# Appendix: The field that removes the freeze-out barrier in a source-drain extension

**Conventions.** SI units are used. The elementary charge is $q>0$, so the electron carries $-q$, and $F>0$ is the magnitude of a uniform electric field that points along $-z$. The electric force on an electron then points along $+z$. The semiconductor has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. A singly charged donor sits at the origin, and energies are measured from the conduction-band edge at that position with the donor's Coulomb potential removed. The neutral donor binds its electron at $-E_d$, and this level is held fixed when the field is applied. Each donor is treated as isolated.

## Problem 1. Freeze-out without a field

An n-type extension has donor density $N$ and no acceptors. Its free electrons are nondegenerate, with density-of-states mass $m_d$ that includes the valley count. The bound level has spin degeneracy 2. Find the free-electron density $n$ in equilibrium at temperature $T$.

**Solution.** With chemical potential $\mu$, the Boltzmann distribution of free electrons gives
$$n=N_c\,e^{\mu/k_BT},\qquad N_c=2\left(\frac{2\pi m_dk_BT}{h^2}\right)^{3/2}.$$
The densities $N_0$ of neutral and $N_+$ of ionised donors have the ratio
$$\frac{N_0}{N_+}=2\,e^{(\mu+E_d)/k_BT}.$$
Eliminating $\mu$ gives the mass-action law
$$\frac{nN_+}{N_0}=K,\qquad K=\frac{N_c}{2}\,e^{-E_d/k_BT}.$$
Charge neutrality requires $N_+=n$, and conservation of donors requires $N_0=N-n$. Hence $n^2+Kn-KN=0$. The positive root is
$$\frac nN=\frac{2}{1+\sqrt{1+4N/K}}.$$
For $K/N\to0$ this tends to $\sqrt{K/N}$. The equilibrium density then contains the factor $e^{-E_d/2k_BT}$, because each ionisation event creates both a free electron and an empty donor that can recapture one.

The release of one electron is a different quantity: it requires the full energy $E_d$ when there is no field. The next problem finds how a field changes that energy.

## Problem 2. The pass in the Coulomb barrier

Find the lowest energy at which a classical electron can leave the donor in the direction of the electric force.

**Solution.** With $\rho$ the distance from the $z$ axis, the potential energy is
$$U(\rho,z)=-\frac{q^2}{4\pi\varepsilon\sqrt{\rho^2+z^2}}-qFz.$$
On the positive $z$ axis,
$$\frac{dU}{dz}=\frac{q^2}{4\pi\varepsilon z^2}-qF.$$
This derivative changes from positive to negative at
$$z_s=\sqrt{\frac{q}{4\pi\varepsilon F}},$$
so $U$ has its maximum along the axis there. The Coulomb and field terms are equal at this point, and therefore
$$U_s=-2qFz_s=-\sqrt{\frac{q^3F}{\pi\varepsilon}}.$$

It remains to show that no path off the axis is easier. Every path from the donor to the region $z>z_s$ crosses the plane $z=z_s$. On that plane the field term is constant and the Coulomb term rises with $\rho$. Thus $U\ge U_s$ on the whole plane, with equality on the axis. The point is a saddle, and its energy is the lowest pass.

The field lowers the pass from 0 to $U_s$. For an electron at $-E_d$ the remaining barrier is
$$\Phi(F)=E_d-\sqrt{\frac{q^3F}{\pi\varepsilon}},$$
as long as this difference is positive.

## Problem 3. The critical field and what it opens

Find the field $F_c$ at which $\Phi$ vanishes. For $F>F_c$, find the fraction of all straight rays from the donor along which $U$ stays at or below $-E_d$.

**Solution.** Setting $\Phi=0$ and squaring gives
$$\boxed{F_c=\frac{\pi\varepsilon E_d^2}{q^3}}.$$
With this field as the unit, the barrier for $F\le F_c$ becomes
$$\Phi(F)=E_d\left(1-\sqrt{F/F_c}\right).$$
At $F=F_c$ the saddle lies at
$$z_c=\frac{q^2}{2\pi\varepsilon E_d}=\frac{E_d}{2qF_c}.$$

Now take a ray at angle $\theta$ to the $z$ axis. If $\cos\theta>0$, the calculation of Problem 2 holds along the ray with $F$ replaced by $F\cos\theta$. The highest energy on the ray is
$$U_{\max}(\theta)=-\sqrt{\frac{q^3F\cos\theta}{\pi\varepsilon}}=-E_d\sqrt{\frac{F\cos\theta}{F_c}}.$$
The ray is open if $U_{\max}\le-E_d$, which means $\cos\theta\ge F_c/F$. If $\cos\theta\le0$, the energy along the ray rises to zero or above, so the ray is closed. The open fraction of the full solid angle is
$$w(F)=\frac12\int_0^{\arccos(F_c/F)}\sin\theta\,d\theta=\frac12\left(1-\frac{F_c}{F}\right).$$

This fraction is zero at $F_c$ and grows above it. The critical field is therefore the threshold at which classical escape from the fixed level becomes energetically possible. It does not by itself fix the fraction of donors that are ionised. That fraction also depends on the escape rate, the time available and recapture.

## Problem 4. Thermal escape below the critical field

Let thermal escape over the pass have the rate $\Gamma_{\rm th}=\nu e^{-\Phi/k_BT}$, with a constant attempt rate $\nu$. Released electrons are swept away and are not recaptured. Find the field at which $\Gamma_{\rm th}\tau=1$ for a given time $\tau$.

**Solution.** Without recapture, the density of neutral donors obeys $dN_0/dt=-\Gamma_{\rm th}N_0$. At constant field, with all donors neutral at the start, the ionised fraction after a time $\tau$ is $1-e^{-\Gamma_{\rm th}\tau}$. The condition $\Gamma_{\rm th}\tau=1$ thus marks an ionised fraction of $1-1/e$.

The same condition requires $\Phi=k_BT\ln(\nu\tau)$. Inserting the barrier from Problem 3 gives
$$1-\sqrt{\frac{F_{\rm th}}{F_c}}=\frac{k_BT\ln(\nu\tau)}{E_d},$$
and hence
$$F_{\rm th}=F_c\left[1-\frac{k_BT\ln(\nu\tau)}{E_d}\right]^2.$$
The solution applies for $0\le k_BT\ln(\nu\tau)\le E_d$. At fixed $\nu\tau>1$, cooling raises $F_{\rm th}$, and $F_{\rm th}\to F_c$ as $T\to0$. In this thermal channel the critical field is the low-temperature limit of the onset field.

## Problem 5. Tunnelling below the critical field

An electron with isotropic mass $m$ tunnels from $-E_d$ along the $z$ axis. Use the Wentzel–Kramers–Brillouin factor $e^{-B}$ and the rate $\Gamma_{\rm tun}=\nu e^{-B}$. Find $B$ as a function of $f=F/F_c$ for $0<f<1$, and the condition for $\Gamma_{\rm tun}\tau=1$.

**Solution.** Define $s=qFz/E_d$. Since $q^3/(4\pi\varepsilon E_d^2)=1/(4F_c)$, the energy on the axis is
$$\frac{U}{E_d}=-s-\frac{f}{4s}.$$
The turning points satisfy $s^2-s+f/4=0$. With $u=\sqrt{1-f}$ they are $s_\pm=(1\pm u)/2$. The tunnelling exponent becomes
$$B=\frac2\hbar\int\sqrt{2m(U+E_d)}\,dz=A\,\frac{J(f)}f,$$
where
$$A=\frac{2E_d\sqrt{2mE_d}}{\hbar qF_c},\qquad J(f)=\int_{s_-}^{s_+}\sqrt{1-s-\frac f{4s}}\,ds.$$

To evaluate $J$, put $s=(1-u\cos\varphi)/2$ and $\Delta=\sqrt{1-u\cos\varphi}$. Then
$$J=\frac{\sqrt2}{4}\,u^2I,\qquad I=\int_0^\pi\frac{\sin^2\varphi}{\Delta}\,d\varphi.$$
Because $d\Delta/d\varphi=u\sin\varphi/(2\Delta)$, integration by parts gives
$$I=-\frac2u\int_0^\pi\Delta\cos\varphi\,d\varphi.$$
Write $\Delta\cos\varphi=(\cos\varphi-u\cos^2\varphi)/\Delta$, then use $\cos^2\varphi=1-\sin^2\varphi$ and $\cos\varphi=(1-\Delta^2)/u$. With $P=\int_0^\pi d\varphi/\Delta$ and $Q=\int_0^\pi\Delta\,d\varphi$, the result is
$$I=\frac{2}{3u^2}\left[Q-(1-u^2)P\right].$$
The substitution $\varphi=\pi-2\chi$ turns $P$ and $Q$ into complete elliptic integrals with parameter $k^2=2u/(1+u)$:
$$P=\frac{2\,\mathsf K(k^2)}{\sqrt{1+u}},\qquad Q=2\sqrt{1+u}\,\mathsf E(k^2).$$
Here
$$\mathsf K(k^2)=\int_0^{\pi/2}\frac{d\chi}{\sqrt{1-k^2\sin^2\chi}},\qquad \mathsf E(k^2)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\chi}\,d\chi.$$
Therefore
$$J(f)=\frac{\sqrt2}{3}\sqrt{1+u}\left[\mathsf E(k^2)-(1-u)\mathsf K(k^2)\right].$$

The prefactor has a compact form in terms of the effective Rydberg energy $E^*=mq^4/[2(4\pi\varepsilon)^2\hbar^2]$. Inserting $F_c$ gives
$$A=16\sqrt{E^*/E_d}.$$

The onset condition $\Gamma_{\rm tun}\tau=1$ is
$$A\,\frac{J(f)}f=\ln(\nu\tau).$$
As $f$ grows, the integrand that defines $J$ falls and its interval shrinks, so $J/f$ decreases. It diverges for $f\to0$, where $J\to2/3$, and vanishes for $f\to1$. For $\nu\tau>1$ there is consequently one solution $f_{\rm tun}$ between 0 and 1, and the tunnelling onset field is $F_{\rm tun}=f_{\rm tun}F_c$.

## Problem 6. Arsenic in silicon at 10 K

Apply the results to arsenic donors with $E_d=$ 54 meV in a silicon extension at 10 K. The compiled static dielectric constant of silicon is 11.7 at 300 K (Ioffe Institute), and the model uses this value at 10 K.

The remaining parameters are assumed:

- donor density $N=$ 10¹⁶ cm$^{-3}$;
- density-of-states mass $m_d=$ 1.1 $m_e$;
- tunnelling mass $m=$ 0.2 $m_e$;
- attempt rate $\nu=$ 10¹² s$^{-1}$;
- available time $\tau=$ 10⁻⁶ s;
- extension length $L=$ 50 nm, with a uniform field along it.

Find the zero-field freeze-out, the critical field, the two onset fields and the corresponding voltages.

**Solution.**

**Zero field.** Problem 1 gives an ionised fraction $n/N=$ 7.33 × 10⁻¹⁴, or a free-electron density of 733 cm$^{-3}$. The rate model of Problem 4 gives a mean thermal release time $\nu^{-1}e^{E_d/k_BT}=$ 1.64 × 10¹⁵ s. The model extension is frozen out, and thermal release at zero field does not supply carriers within $\tau$.

**Critical field.** The boxed formula of Problem 3 gives
$$F_c=\frac{\pi\varepsilon_r\varepsilon_0E_d^2}{q^3},$$
with the value 5.92 × 10⁶ V/m. The saddle then lies 4.56 nm from the donor. The voltage along the extension at this field is $F_cL=$ 0.296 V.

**Exponents below threshold.** The tunnelling prefactor is $A=$ 9.71. The table compares the exponents of the two channels, which share the attempt rate $\nu$.

| $F/F_c$ | $F$ (V/m) | $\Phi$ (meV) | $\Phi/k_BT$ | $B$ |
|---|---|---|---|---|
| 1/4 | 1.48 × 10⁶ | 27 | 31.3 | 17.9 |
| 1/2 | 2.96 × 10⁶ | 15.8 | 18.4 | 5.71 |
| 3/4 | 4.44 × 10⁶ | 7.23 | 8.40 | 1.84 |

In each row $B$ is smaller than $\Phi/k_BT$, so tunnelling is the faster channel at these three fields.

**Onset fields.** The thermal condition of Problem 4 gives $F_{\rm th}/F_c=$ 0.608, or $F_{\rm th}=$ 3.60 × 10⁶ V/m. The numerical root of the tunnelling condition in Problem 5 is $F_{\rm tun}/F_c=$ 0.299, or $F_{\rm tun}=$ 1.77 × 10⁶ V/m. Tunnelling reaches the rate $1/\tau$ at the lower field. Both rates increase with $F$, so their sum reaches $1/\tau$ at or below $F_{\rm tun}$.

Setting $\Gamma_{\rm th}\tau=1$ or $\Gamma_{\rm tun}\tau=1$ means finding where the exponent $\Phi/k_BT$ or $B$ falls to $\ln(\nu\tau)=$ 13.8, and the figure shows both exponents against $F/F_c$ for $T=$ 10 K, $E_d=$ 54 meV and $m=$ 0.2 $m_e$. At the weakest fields shown $B$ is the larger exponent, so thermal release is faster there. The curves cross well above the line $\ln(\nu\tau)$, and beyond the crossing $B$ is the smaller exponent and reaches the line first.

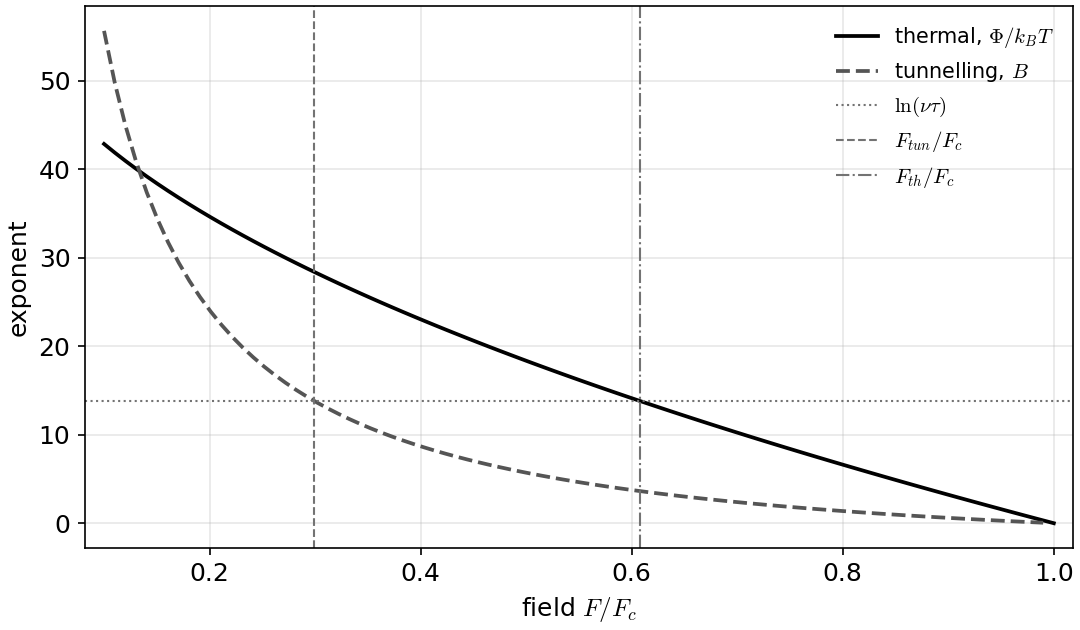

**Fit within the extension.** At $F_{\rm tun}$ the electron leaves the barrier at $z=s_+E_d/(qF_{\rm tun})=$ 28.0 nm. This distance is shorter than both the extension length and the mean donor spacing $N^{-1/3}=$ 46.4 nm. The voltage along the extension at this field is 0.0886 V.

**Result.** For a level fixed at $-E_d$, the Coulomb barrier of an arsenic donor in this model vanishes at $F_c=$ 5.92 × 10⁶ V/m. This is the threshold for classical escape and the scale for the onset fields of thermal release and tunnelling from the donor. Each onset field is $F_c$ times a dimensionless factor: $k_BT\ln(\nu\tau)/E_d$ sets that factor for thermal release, while $\ln(\nu\tau)$ and $E^*/E_d$ set it for tunnelling. With the assumed parameters, tunnelling places the onset below $F_c$.